# Flow remaining after loss of one of two parallel exhaust fans

## Premises and notation

Air passes from a room through an enclosure, a duct and a mist eliminator into a plenum. Two fans in parallel draw from the plenum and discharge separately to the outside.

1. The flow is steady and the gas has constant density $\rho$. Room and outside are at the same ambient pressure, and buoyancy is left out.
2. The gas in the plenum is taken to be at rest at uniform pressure. The suction $p$ is the ambient pressure minus the plenum pressure.
3. A flow element with mean speed $v$ in its reference area $A$ causes a loss of total pressure $\zeta\rho v^2/2$, with constant $\zeta>0$. The kinetic energy lost on entering the plenum is counted in the duct loss.
4. The fans are identical and run at fixed speed. A fan carrying the volume flow $q$ maintains the suction
$$p=p_0-bq^2,\qquad 0\le q\le q_{\max}=\sqrt{p_0/b},$$
with $p_0>0$ and $b>0$. This curve includes the losses of the fan's own branch, open damper and outlet.
5. A failed fan is isolated by a tight damper.

$Q$ is the volume flow through the duct system. A subscript 1 or 2 on a flow, suction or mole fraction counts the running fans. A problem that changes a premise says so.

## Problem 1. The system curve

(a) Show that elements in series give a loss $RQ^2$, and find the resistance $R$.

(b) Find the resistance of elements in parallel.

(c) Model the mist eliminator as $N$ identical parallel passages, each of area $A_p$ and loss coefficient $\zeta_m$. Clogging blocks some passages completely and leaves the fraction $\varphi$ unchanged. Find $R(\varphi)$ for duct and eliminator together.

**Solution.**

(a) In element $i$ the speed is $Q/A_i$, so its loss is $R_iQ^2$ with

$$R_i=\frac{\zeta_i\rho}{2A_i^2}.$$

Elements in series carry the same flow and their losses add. The total loss from room to plenum equals the suction:

$$p=RQ^2,\qquad R=\sum_i R_i. \tag{1}$$

Both $R$ and $b$ have the unit Pa s²/m⁶.

(b) Parallel elements share one pressure drop $\Delta p$ and carry $q_i=\sqrt{\Delta p/R_i}$. The flows add, so the combination has the resistance $R_\parallel$ given by

$$R_\parallel^{-1/2}=\sum_i R_i^{-1/2}.$$

Element $i$ takes the share $\sqrt{R_\parallel/R_i}$ of the total. The share does not depend on the total flow, so a change of that flow scales every branch by the same factor.

(c) One passage has the resistance $\zeta_m\rho/(2A_p^2)$. By (b), $\varphi N$ equal passages in parallel divide this by $(\varphi N)^2$. Write $A_m=NA_p$ for the clean open area, and lump enclosure and duct into one coefficient $\zeta_d$ referred to the duct area $A_d$. Then

$$R(\varphi)=R_d+\frac{R_{m0}}{\varphi^2},\qquad R_d=\frac{\zeta_d\rho}{2A_d^2},\qquad R_{m0}=\frac{\zeta_m\rho}{2A_m^2}. \tag{2}$$

From here on $\varphi$ is treated as continuous, $0<\varphi\le1$. Blocking half the passages multiplies the eliminator's resistance $R_m=R_{m0}/\varphi^2$ by four.

## Problem 2. The curve of the fan pair

Find the suction as a function of $Q$ with two fans running, and with one fan running and the other isolated.

**Solution.**

Both fans work between the same plenum and the same ambient pressure, so they have the same $p$. The fan curve decreases strictly, so each $p$ between 0 and $p_0$ belongs to one flow,

$$q=\sqrt{(p_0-p)/b}.$$

The two fans therefore carry equal flows, and continuity at the plenum gives $q=Q/2$. With one fan isolated, the other carries $q=Q$. For $n$ running fans,

$$p=p_0-\frac{b}{n^2}Q^2,\qquad n=1,2. \tag{3}$$

The pair acts as a single fan with the same shut-off suction $p_0$ and the coefficient $b/4$. At equal suction it delivers twice the flow of one fan.

## Problem 3. Operating points and the flow ratio

Find the flows $Q_2$ and $Q_1$ before and after the loss of one fan, and the remaining fraction $r=Q_1/Q_2$.

**Solution.**

At the operating point the suction of the fans, (3), equals the loss of the system, (1):

$$p_0-\frac{b}{n^2}Q^2=RQ^2.$$

The left side falls from $p_0$ and the right side rises from zero, so there is one positive root:

$$Q_2=\sqrt{\frac{p_0}{R+b/4}},\qquad Q_1=\sqrt{\frac{p_0}{R+b}}. \tag{4}$$

Each running fan carries $Q_n/n=\sqrt{p_0/(n^2R+b)}$. This is less than $q_{\max}$, so both operating points lie in the range of premise 4.

The duct system is the same before and after the failure. Dividing the two flows cancels $p_0$:

$$\boxed{\,r=\frac{Q_1}{Q_2}=\sqrt{\frac{R+b/4}{R+b}}\,} \tag{5}$$

This holds under premises 1 to 5. The ratio depends on the single number $x=R/b$.

The two denominators in (4) differ by $3b/4$. Losing one fan thus has the same effect on $Q$ as keeping both and adding $3b/4$ to the system resistance.

## Problem 4. Bounds on the ratio

(a) Show that $1/2<r<1$, and find the two limits.

(b) What $x$ is needed to keep a prescribed fraction $r$?

(c) Replace the quadratic laws by any strictly decreasing fan curve $f(q)$ and any strictly increasing system curve $S(Q)$. Suppose that both operating points exist at positive flow. Show that the bounds still hold.

**Solution.**

(a) From (5),

$$r^2=\frac{x+1/4}{x+1}=1-\frac{3}{4(1+x)},\qquad \frac{d(r^2)}{dx}=\frac{3}{4(1+x)^2}>0. \tag{6}$$

So $r$ rises strictly with $x$. It tends to $1/2$ as $x\to0$ and to 1 as $x\to\infty$. For every finite $R>0$,

$$\tfrac12<r<1.$$

For $x\to0$ the suction tends to zero and each fan delivers $q_{\max}$, so the flow is proportional to the number of fans. For $x\to\infty$ the suction tends to $p_0$ with either number of fans, and both flows approach $\sqrt{p_0/R}$.

| $x=R/b$ | $r$ |
|---|---|
| 1/10 | 0.564 |
| 1/4 | 0.632 |
| 1/2 | 0.707 |
| 1 | 0.791 |
| 2 | 0.866 |
| 10 | 0.965 |

(b) Solving (6) for $x$ gives

$$x=\frac{4r^2-1}{4(1-r^2)}. \tag{7}$$

Keeping at least three quarters of the flow requires $x\ge5/7$.

(c) The operating points obey $f(Q_1)=S(Q_1)$ and $f(Q_2/2)=S(Q_2)$.

Suppose $Q_2\le Q_1$. Then $Q_2/2<Q_1$, and

$$S(Q_2)=f(Q_2/2)>f(Q_1)=S(Q_1).$$

Since $S$ increases, this requires $Q_2>Q_1$, a contradiction.

Suppose $Q_2\ge2Q_1$. Then

$$S(Q_2)=f(Q_2/2)\le f(Q_1)=S(Q_1).$$

This requires $Q_2\le Q_1$, again a contradiction. Hence $Q_1<Q_2<2Q_1$. The bounds follow from monotonic curves, identical fans and the tight damper; the particular value (5) uses the quadratic laws as well.

## Problem 5. The surviving fan, and prediction from a reading

(a) By what factors do the flow through the surviving fan, the suction and that fan's air power $pq$ change?

(b) With $p_0$ and $b$ known, find $R$ and $r$ from the suction $p_2$ read while both fans run.

(c) Express $Q_1$ through $Q_2$ without using $R$.

**Solution.**

(a) The fan's flow goes from $Q_2/2$ to $Q_1$. The suction follows (1) at unchanged $R$. The three factors are

$$\frac{Q_1}{Q_2/2}=2r,\qquad \frac{p_1}{p_2}=r^2,\qquad \frac{p_1Q_1}{p_2Q_2/2}=2r^3. \tag{8}$$

By Problem 4, $2r>1$ and $r^2<1$. The smaller total flow needs less suction, and at less suction the surviving fan carries more than before.

Its air power rises if $r>2^{-1/3}$. By (7) this means $x>x_P$, with

$$x_P=\frac{2^{-2/3}-1/4}{1-2^{-2/3}},$$

which is 1.03.

(b) Define $s=p_2/p_0$. From (1) and (4),

$$s=\frac{R}{R+b/4},\qquad 1-s=\frac{b/4}{R+b/4}.$$

The quotient of these gives $R$. Further,

$$\frac1{r^2}=1+\frac{3b/4}{R+b/4}=1+3(1-s).$$

Therefore

$$R=\frac b4\,\frac{s}{1-s},\qquad r=\frac{1}{\sqrt{4-3s}}. \tag{9}$$

One suction reading in normal operation fixes the remaining fraction without stopping a fan.

(c) By (4), $p_0/Q_1^2=R+b$ and $p_0/Q_2^2=R+b/4$. Subtraction removes $R$:

$$\frac1{Q_1^2}=\frac1{Q_2^2}+\frac{3b}{4p_0}. \tag{10}$$

For given fans, $Q_1$ is a strictly increasing function of $Q_2$, whichever element of the system sets the resistance.

## Problem 6. The damper stays open

Drop premise 5. Outside air now flows backward through the stopped fan into the plenum, with flow $q_L$ and loss $R_Lq_L^2$. Find the duct flow $Q_L$ and the ratio $r_L=Q_L/Q_2$. When is $r_L<1/2$?

**Solution.**

The duct system and the stopped fan both lead from ambient pressure to the plenum, so they are in parallel:

$$RQ_L^2=R_Lq_L^2,\qquad q_L=\lambda Q_L,\qquad \lambda=\sqrt{R/R_L}.$$

The running fan carries the sum $(1+\lambda)Q_L$. Its operating point obeys

$$p_0-b(1+\lambda)^2Q_L^2=RQ_L^2,$$

so that

$$Q_L=\sqrt{\frac{p_0}{R+b(1+\lambda)^2}},\qquad r_L=\sqrt{\frac{R+b/4}{R+b(1+\lambda)^2}}. \tag{11}$$

For $\lambda>0$ the denominator exceeds that of (5), so $r_L<r$. The tight damper is recovered as $R_L\to\infty$.

The condition $r_L<1/2$ reads $4R+b<R+b(1+\lambda)^2$, or $(1+\lambda)^2>1+3x$. Solved for the backflow resistance, it is

$$R_L<R_L^*=\frac{R}{\left(\sqrt{1+3x}-1\right)^2}. \tag{12}$$

The lower bound of Problem 4 therefore depends on isolating the failed fan. The upper limit changes too: for $R\to\infty$ at fixed $R_L$, (11) gives $r_L^2\to R_L/(R_L+b)$, which is less than 1.

## Problem 7. Clogging

Restore premise 5.

(a) How do $Q_2$, $Q_1$ and $r$ respond to a rise of $R$?

(b) A flow of at least $Q_{\rm req}$ is required. Find the smallest permissible open fraction with $n$ fans running. Turn the one-fan limit into limits on the two-fan readings.

(c) Replace the eliminator's quadratic loss by a linear loss $aQ$ that has the same value at $Q_2$. Find the one-fan flow and compare it with $Q_1$.

**Solution.**

(a) Logarithmic differentiation of (4) gives

$$\frac{d\ln Q_n}{d\ln R}=-\frac12\,\frac{R}{R+b/n^2}<0.$$

The difference between $n=1$ and $n=2$ is

$$\frac{d\ln r}{d\ln R}=\frac{3bR}{8(R+b/4)(R+b)}>0.$$

Clogging lowers both flows, and it lowers $Q_2$ by the larger factor. The ratio $r$ thus rises while the remaining flow $Q_1$ falls. A flow requirement has to be tested on $Q_1$ itself.

(b) By (4), $Q_n\ge Q_{\rm req}$ is equivalent to $R\le R_n^*$. With (2) it is equivalent to $\varphi\ge\varphi_n^*$, where

$$R_n^*=\frac{p_0}{Q_{\rm req}^2}-\frac{b}{n^2},\qquad \varphi_n^*=\sqrt{\frac{R_{m0}}{R_n^*-R_d}}. \tag{13}$$

The second formula presupposes $R_n^*\ge R_d+R_{m0}$; otherwise even the clean system misses the requirement.

In the interval $R_1^*<R\le R_2^*$, of width $3b/4$, two fans meet the requirement and one fan does not.

The suction $p_2$ rises with $R$ and the flow $Q_2$ falls. By (9) and (10), one fan will suffice as long as the two-fan readings obey $p_2\le p_2^*$ or, equivalently, $Q_2\ge Q_2^*$:

$$p_2^*=\frac{p_0R_1^*}{R_1^*+b/4},\qquad Q_2^*=\left(\frac1{Q_{\rm req}^2}-\frac{3b}{4p_0}\right)^{-1/2}. \tag{14}$$

(c) Equal losses at $Q_2$ mean $a=R_mQ_2$, and the two-fan operating point is unchanged. With one fan,

$$p_0-bQ^2=R_dQ^2+aQ.$$

The positive root is

$$Q_1^{\rm lin}=\frac{\sqrt{a^2+4(R_d+b)p_0}-a}{2(R_d+b)}. \tag{15}$$

For $0<Q<Q_2$ the linear loss $R_mQ_2Q$ exceeds $R_mQ^2$. At $Q=Q_1$ the system therefore needs more suction than the fan supplies, and the root lies below $Q_1$. Problem 4(c) supplies the lower bound:

$$\tfrac12Q_2<Q_1^{\rm lin}<Q_1.$$

## Problem 8. Dilution of a release

A gas of molecular mass $m$ is released into the enclosure at the constant mass rate $\dot m$. The enclosure has volume $V$ and is perfectly mixed. Its contents are an ideal gas at fixed temperature $T$ and absolute pressure $P$. The incoming room air carries none of the released gas, and none reacts or is absorbed in the enclosure. The density in premise 1 is kept unchanged.

(a) Find the steady mole fraction $y$ before and after the failure.

(b) Let the flow step from $Q_2$ to $Q_1$ at $t=0$, starting from the steady state. Find $y(t)$ and the time at which a ceiling $y_c$ is reached.

**Solution.**

(a) The enclosure holds $PV/(k_BT)$ molecules, with $k_B$ the Boltzmann constant. The source adds $\dot m/m$ molecules per unit time, and the exhaust removes $yPQ/(k_BT)$ of that species. Multiplying the balance by $k_BT/P$ gives

$$V\frac{dy}{dt}=G-Qy,\qquad G=\frac{\dot m\,k_BT}{mP}. \tag{16}$$

$G$ is the volume flow of the released gas at $T$ and $P$. The exhaust flow $Q$ includes it, and $G<Q_1$ is presupposed. The steady values are

$$y_2=\frac{G}{Q_2},\qquad y_1=\frac{G}{Q_1}=\frac{y_2}{r}. \tag{17}$$

By Problem 4, $y_2<y_1<2y_2$. Running at $y_2\le y_c/2$ is thus sufficient to stay below the ceiling after the failure. The necessary and sufficient condition is $Q_1\ge Q_{\rm req}$, with

$$Q_{\rm req}=G/y_c.$$

(b) For $t>0$, (16) is linear with constant coefficients, and $y(0)=y_2$. Its solution is

$$y(t)=y_1-(y_1-y_2)\,e^{-t/\tau},\qquad \tau=\frac{V}{Q_1}.$$

The mole fraction rises monotonically toward $y_1$. If $y_2<y_c<y_1$, it reaches the ceiling at

$$t_c=\tau\ln\frac{y_1-y_2}{y_1-y_c}. \tag{18}$$

## Problem 9. Ammonia exhaust with a partly clogged mist eliminator

A model ammonia exhaust has the following assumed parameters, and all results below belong to this model. One ppm is a mole fraction of $10^{-6}$.

| Assumed parameter | Value |
|---|---|
| Shut-off suction $p_0$ | 2000 Pa |
| Fan coefficient $b$ | 400 Pa s²/m⁶ |
| Gas density $\rho$ | 1.2 kg/m³ |
| Duct area $A_d$ | 0.2 m² |
| Duct loss coefficient $\zeta_d$ | 10 |
| Clean open area of the eliminator $A_m$ | 0.5 m² |
| Passage loss coefficient $\zeta_m$ | 20 |
| Enclosure volume $V$ | 10 m³ |
| Design ceiling for ammonia $y_c$ | 1000 ppm |

Ammonia, of molecular mass 17.03 amu, is released at 1 g/s. The enclosure is at 293 K and 101.3 kPa. With the eliminator partly clogged and both fans running, the plenum gauge reads a suction of 1750 Pa.

(a) Find the required flow.

(b) Find the resistance and the open fraction of the clogged system.

(c) For the clean and the clogged eliminator, find the flows and ammonia mole fractions before and after the loss of one fan.

**Solution.**

(a) By (16), $G$ = 0.00141 m³/s. Hence $Q_{\rm req}=G/y_c$ = 1.41 m³/s.

(b) By (2), $R_d$ = 150 Pa s²/m⁶ and $R_{m0}$ = 48 Pa s²/m⁶. The reading gives $s$ = 0.875, and (9) gives $R$ = 700 Pa s²/m⁶.

The duct is unchanged, so the eliminator accounts for $R_m=R-R_d$ = 550 Pa s²/m⁶. Its open fraction is $\varphi=\sqrt{R_{m0}/R_m}$ = 0.295.

(c) Equations (1), (4), (5), (8) and (17) give:

| Quantity | Clean | Clogged |
|---|---|---|
| $R$ (Pa s²/m⁶) | 198 | 700 |
| $x=R/b$ | 0.495 | 1.75 |
| $Q_2$ (m³/s) | 2.59 | 1.58 |
| $Q_1$ (m³/s) | 1.83 | 1.35 |
| $r$ | 0.706 | 0.853 |
| $p_2$ (Pa) | 1329 | 1750 |
| $p_1$ (Pa) | 662 | 1273 |
| Flow factor of the survivor, $2r$ | 1.41 | 1.71 |
| Air-power factor of the survivor, $2r^3$ | 0.704 | 1.24 |
| $y_2$ (ppm) | 545 | 893 |
| $y_1$ (ppm) | 772 | 1047 |

The second formula of (9) gives the clogged ratio straight from the reading: $1/\sqrt{4-3s}$ = 0.853.

The clean system stays below the ceiling with one fan. The clogged system stays below it with two fans and exceeds it with one, although it keeps the larger fraction of its flow.

Clogging has added more than $3b/4$ to the resistance. By Problem 3, one fan on the clean system therefore moves more gas than two fans on the clogged system.

The clean system has $x<x_P$ and the clogged system has $x>x_P$. On failure the surviving fan's air power falls in the first case and rises in the second.

## Problem 10. Margins of the ammonia exhaust

Continue with the model of Problem 9.

(a) Find the open fractions at which one fan and two fans cease to hold the ceiling, and the two-fan readings at which the one-fan margin is used up.

(b) How long after a fan failure does the clogged system reach the ceiling?

(c) Repeat the clogged one-fan case with the linear eliminator loss of Problem 7(c).

(d) Return to the quadratic loss and let the damper stay open, with an assumed backflow resistance $R_L$ = 200 Pa s²/m⁶.

**Solution.**

(a) By (13), $R_1^*$ = 603 Pa s²/m⁶ and $R_2^*$ = 903 Pa s²/m⁶. Both exceed the clean resistance. The limiting open fractions are $\varphi_1^*$ = 0.326 and $\varphi_2^*$ = 0.252.

| Open fraction | Two fans | One fan |
|---|---|---|
| $\varphi\ge\varphi_1^*$ | ceiling held | ceiling held |
| $\varphi_2^*\le\varphi<\varphi_1^*$ | ceiling held | ceiling exceeded |
| $\varphi<\varphi_2^*$ | ceiling exceeded | ceiling exceeded |

The present open fraction, 0.295, lies in the middle range.

The open fraction $\varphi$ is varied in the figure, which shows both flows from (2) and (4) at fixed $p_0$ = 2000 Pa, $b$ = 400 Pa s²/m⁶, $R_d$ = 150 Pa s²/m⁶ and $R_{m0}$ = 48 Pa s²/m⁶. As the eliminator clogs, the curves draw together while both fall: $Q_1$ drops below $Q_{\rm req}$ = 1.41 m³/s at $\varphi_1^*$, and $Q_2$ only at $\varphi_2^*$. Between these two marks the exhaust holds the ceiling in normal operation but cannot hold it after the loss of a fan.

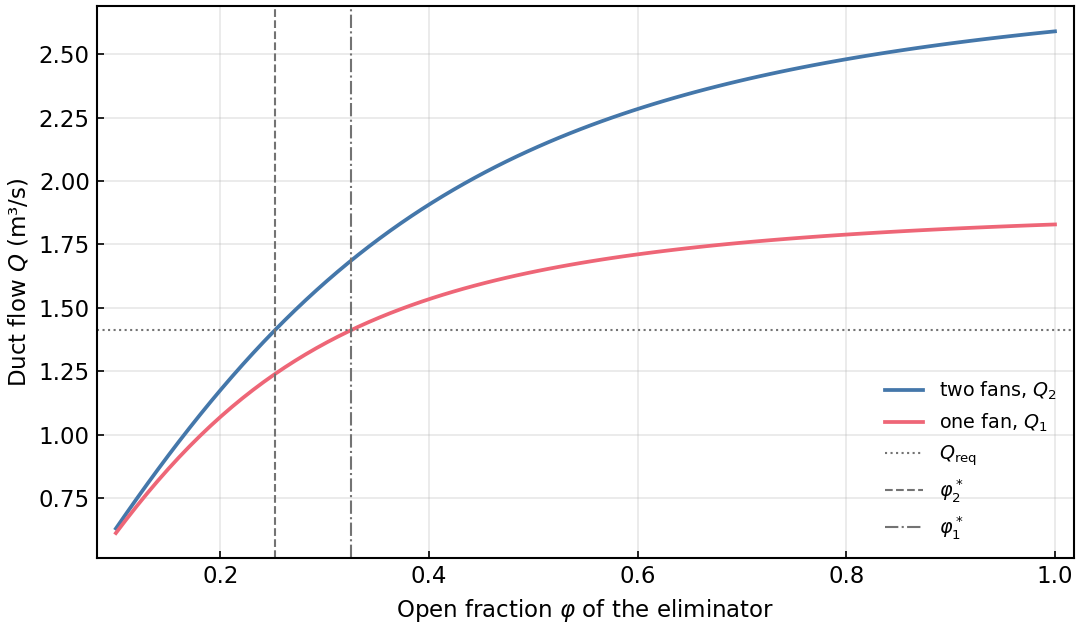

By (14), the one-fan margin is used up at $p_2^*$ = 1715 Pa, or $Q_2^*$ = 1.69 m³/s. The present two-fan flow lies between $Q_{\rm req}$ and $Q_2^*$. A low-flow alarm set at $Q_{\rm req}$ would stay silent in this state, whereas one set at $Q_2^*$ would signal the lost margin.

(b) The time constant is $\tau=V/Q_1$ = 7.42 s. Since $y_2<y_c<y_1$, (18) applies and gives $t_c$ = 8.77 s.

(c) The linear coefficient is $a=R_mQ_2$ = 870 Pa s/m³, and the two-fan gauge reading is the same as before. Equation (15) gives $Q_1^{\rm lin}$ = 1.27 m³/s, a fraction 0.806 of $Q_2$. The ammonia level tends to 1109 ppm, so the ceiling is exceeded under either loss law.

(d) Here $\lambda$ = 1.87. Equation (12) gives $R_L^*$ = 311 Pa s²/m⁶, which exceeds $R_L$, so less than half the flow remains. By (11), $Q_L$ = 0.707 m³/s and $r_L$ = 0.447. The running fan carries 2.03 m³/s, of which 1.32 m³/s is outside air that bypasses the enclosure. The ammonia level tends to 1996 ppm.

**Result.** With quadratic losses and the failed fan isolated, the partly clogged model exhaust keeps 85.3 % of its two-fan flow, or 1.35 m³/s. Its ammonia level rises from 893 ppm to 1047 ppm, above the ceiling of 1000 ppm. Holding the ceiling on one isolated-pair fan, with the other damper shut, requires cleaning the eliminator to an open fraction of at least $\varphi_1^*$ = 0.326.